# Appendix: Redeposition of sputtered floor material in a long trench

## Premises and conventions

A magnetic stack is ion-milled between two long parallel lines. The trench between them has a flat floor of width $w$ and two vertical walls of height $h$, mask included. Its aspect ratio is $A=h/w$. The coordinate $x$ runs across the floor from the left wall, $y$ runs upward from the floor, and $z$ runs along the trench. We seek the fraction $f$ of the atoms sputtered from the floor that end on the walls, under five premises.

1. The trench is infinitely long and its shape is held fixed, so that $f$ refers to the instantaneous profile.
2. The floor emits a flux $\Gamma$, in atoms per unit area and time, that is independent of position.
3. Emission follows the cosine law: the probability of leaving into the solid angle $d\Omega$ at an angle $\theta$ from the surface normal is $\cos\theta\,d\Omega/\pi$.
4. Atoms fly in straight lines without gas collisions, and an atom that crosses the opening at $y=h$ is lost.
5. An atom that reaches a wall sticks where it lands and is not sputtered again.

## Reduction to the cross-section

Since the geometry does not depend on $z$, the surface that an atom reaches is fixed by the projection of its path on the $xy$ plane. Write the direction of flight as $(\cos\beta\sin\varphi,\ \cos\beta\cos\varphi,\ \sin\beta)$, where $\beta$ is the angle out of that plane and $\varphi$ is the projected angle from the normal. Both lie between $-\pi/2$ and $\pi/2$. Then $\cos\theta=\cos\beta\cos\varphi$ and $d\Omega=\cos\beta\,d\beta\,d\varphi$, and the distribution of the projected angle is

$$
p(\varphi)=\frac{\cos\varphi}{\pi}\int_{-\pi/2}^{\pi/2}\cos^2\beta\,d\beta=\frac12\cos\varphi . \tag{1}
$$

Consider a convex polygon in the cross-section, with sides of length $L_i$. Let $F_{ij}$ be the fraction of a uniform cosine emission from side $i$ that arrives at side $j$. Seen from a point on side $i$, an element $ds_j$ at distance $r$ subtends the angle $\cos\varphi_j\,ds_j/r$, where $\varphi_j$ is measured from the normal of side $j$. Equation (1) then gives the exchange length

$$
G_{ij}\equiv L_iF_{ij}=\int_i\!\int_j\frac{\cos\varphi_i\cos\varphi_j}{2r}\,ds_j\,ds_i \qquad (i\ne j). \tag{2}
$$

The integrand is symmetric in $i$ and $j$. A straight side sends nothing to itself, and each ray that leaves it ends on another side. Hence

$$
G_{ij}=G_{ji},\qquad G_{ii}=0,\qquad \sum_j G_{ij}=L_i . \tag{3}
$$

These are relations between geometrical integrals, so they hold whether or not side $j$ itself emits atoms.

## The three-surface model

A polygon with $N$ sides has $N(N-1)/2$ independent exchange lengths and $N$ sum rules. The rectangular cross-section has six unknowns and four sum rules. The triangle, the smallest closed polygon, has three of each.

We therefore draw the diagonal from the foot of the right wall to the top of the left wall and keep three surfaces: the floor (1), the left wall (2) and the diagonal (3). Their lengths are $w$, $h$ and $d=\sqrt{w^2+h^2}$. The diagonal is a counting surface that does not stop atoms. A straight path cannot cross it twice, so an atom that passes through it does not return to the left wall. The fraction $F_{12}$ is thus the same in the triangle as in the full trench.

The sum rules (3) become

$$
\begin{pmatrix}1&1&0\\1&0&1\\0&1&1\end{pmatrix}
\begin{pmatrix}G_{12}\\G_{13}\\G_{23}\end{pmatrix}
=\begin{pmatrix}w\\h\\d\end{pmatrix}. \tag{4}
$$

The determinant is $-2$, so the solution is unique. Adding two of the equations and subtracting the third gives

$$
G_{12}=\frac{w+h-d}{2},\qquad G_{13}=\frac{w+d-h}{2},\qquad G_{23}=\frac{h+d-w}{2}. \tag{5}
$$

The left wall captures the fraction $G_{12}/w$ of the floor emission. By mirror symmetry the right wall captures the same fraction, and unit sticking prevents any atom from being counted twice. Therefore

$$
\boxed{\,f=\frac{2G_{12}}{w}=1+A-\sqrt{1+A^2}\,} \tag{6}
$$

For a numerical case take $A$ = 1.5 and an assumed model floor width of 40 nm. Then $h$ = 60.0 nm and $d$ = 72.1 nm. The exchange lengths are $G_{12}$ = 13.9 nm, $G_{13}$ = 26.1 nm and $G_{23}$ = 46.1 nm. Dividing by the length of the emitting side gives the fractions $F_{ij}$.

| From | To floor | To left wall | To diagonal |
|---|---|---|---|
| Floor | 0 | 0.349 | 0.651 |
| Left wall | 0.232 | 0 | 0.768 |
| Diagonal | 0.361 | 0.639 | 0 |

The two walls together capture $f$ = 0.697 of the sputtered atoms, and the remaining 0.303 leave the trench.

## Comparison with the general statement

The full trench can be treated without the diagonal by following the atoms from each floor position. An atom starting at $x$ escapes when its projected angle lies between $-\arctan(x/h)$ and $\arctan[(w-x)/h]$. Integrating Eq. (1) over this window and subtracting from one gives the local capture probability

$$
c(x)=1-\frac12\left[\frac{x}{\sqrt{x^2+h^2}}+\frac{w-x}{\sqrt{(w-x)^2+h^2}}\right]. \tag{7}
$$

Each term in the bracket integrates over the floor to $d-h$. For uniform emission, therefore,

$$
\frac1w\int_0^w c(x)\,dx=1-\frac{d-h}{w}=1+A-\sqrt{1+A^2}. \tag{8}
$$

The three-surface model reproduces the continuous calculation at every aspect ratio. The escaping fraction, written as $(2d-2h)/(2w)$, is also Hottel's crossed-string rule for two long strips in unobstructed view with uniform cosine emission: the sum of the two diagonals minus the sum of the two walls, divided by twice the emitting width.

Equation (7) shows where the premise of uniform emission enters. At the centre of the floor, and in the limit of a source at the foot of a wall, it gives

$$
c(w/2)=1-\frac{1}{2\sqrt{A^2+\frac{1}{4}}},\qquad c(0)=1-\frac{1}{2\sqrt{1+A^2}} . \tag{9}
$$

The table compares these values with Eq. (6) and with a numerical average of Eq. (7).

| $A$ | Three surfaces | Numerical average | Centre source | Edge source |
|---|---|---|---|---|
| 0.25 | 0.2192 | 0.2192 | 0.1056 | 0.5149 |
| 0.75 | 0.5000 | 0.5000 | 0.4453 | 0.6000 |
| 1.5 | 0.6972 | 0.6972 | 0.6838 | 0.7226 |
| 3 | 0.8377 | 0.8377 | 0.8356 | 0.8419 |

In each row the centre source gives less capture than Eq. (6) and the edge source gives more. For a nonuniform source, $c(x)$ must be averaged with the local emitted flux as weight.

The captured fraction rises monotonically with aspect ratio, because $df/dA=1-A/\sqrt{1+A^2}$ is positive. It begins as $f\simeq A-A^2/2$ for small $A$ and passes through $1/2$ at $A=3/4$. The escaping fraction equals $1/(A+\sqrt{1+A^2})$ and approaches $\frac{1}{2}A^{-1}$ for large $A$.

The aspect ratio $A$ runs along the logarithmic axis of the figure, which shows $f$ from Eq. (6) lying between the centre and edge values of Eq. (9). In a shallow trench the position of the source matters greatly, since $c(0)$ tends to $1/2$ while $c(w/2)$ and $f$ tend to zero. In a deep trench the three curves merge as they approach one, so the captured fraction depends little on the premise of uniform emission.

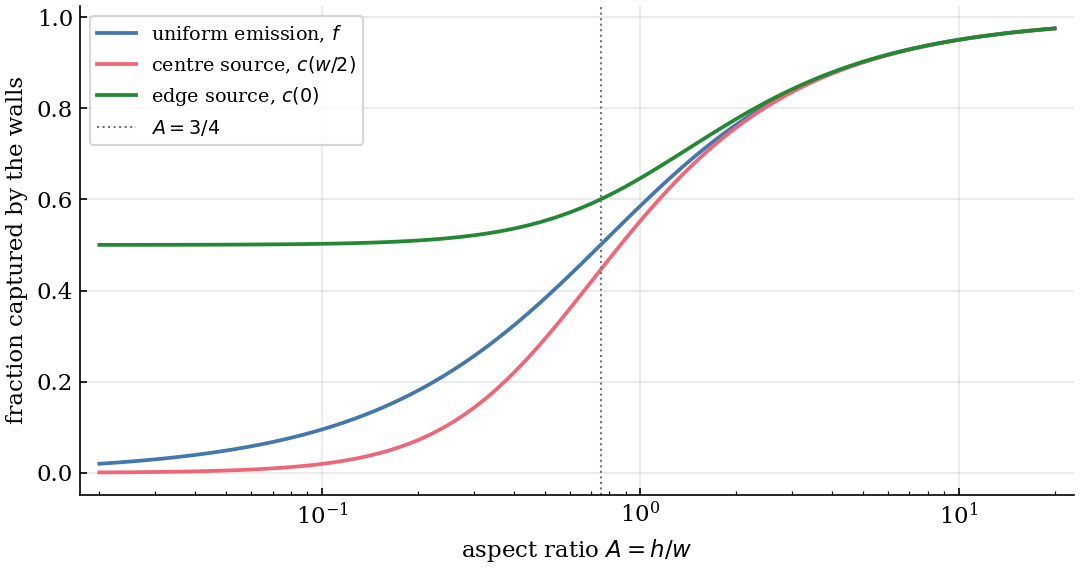

## Deposit on the walls

For a floor point $x$ and a point at height $y$ on the left wall, $r=\sqrt{x^2+y^2}$, $\cos\varphi_1=y/r$ and $\cos\varphi_2=x/r$. The kernel of Eq. (2) gives the arriving flux

$$
J(y)=\Gamma\int_0^w\frac{xy\,dx}{2(x^2+y^2)^{3/2}}=\frac{\Gamma}{2}\left(1-\frac{y}{\sqrt{w^2+y^2}}\right). \tag{10}
$$

This flux falls monotonically from $\Gamma/2$ at the foot. Its integral over the wall height is $\Gamma G_{12}$, so its mean is

$$
\bar J=\Gamma F_{21}=\frac{\Gamma}{2}\,\frac{f}{A}, \tag{11}
$$

which the three-surface model supplies without the profile.

Assume that the deposit has the same volume per atom as the floor material and that the floor recedes at a model rate $v$ = 0.2 nm/s. The deposit then thickens at the instantaneous rate $vJ/\Gamma$. At $A$ = 1.5 the model gives 0.100 nm/s at the foot, 0.0168 nm/s at the top and 0.0465 nm/s averaged over the wall.

Neither the mass nor the energy of an atom enters Eqs. (6) and (10). If the magnetic stack emits several elements and each obeys the five premises, each is captured with the same fraction $f$, and the flux arriving at any wall height has the composition of the flux leaving the floor.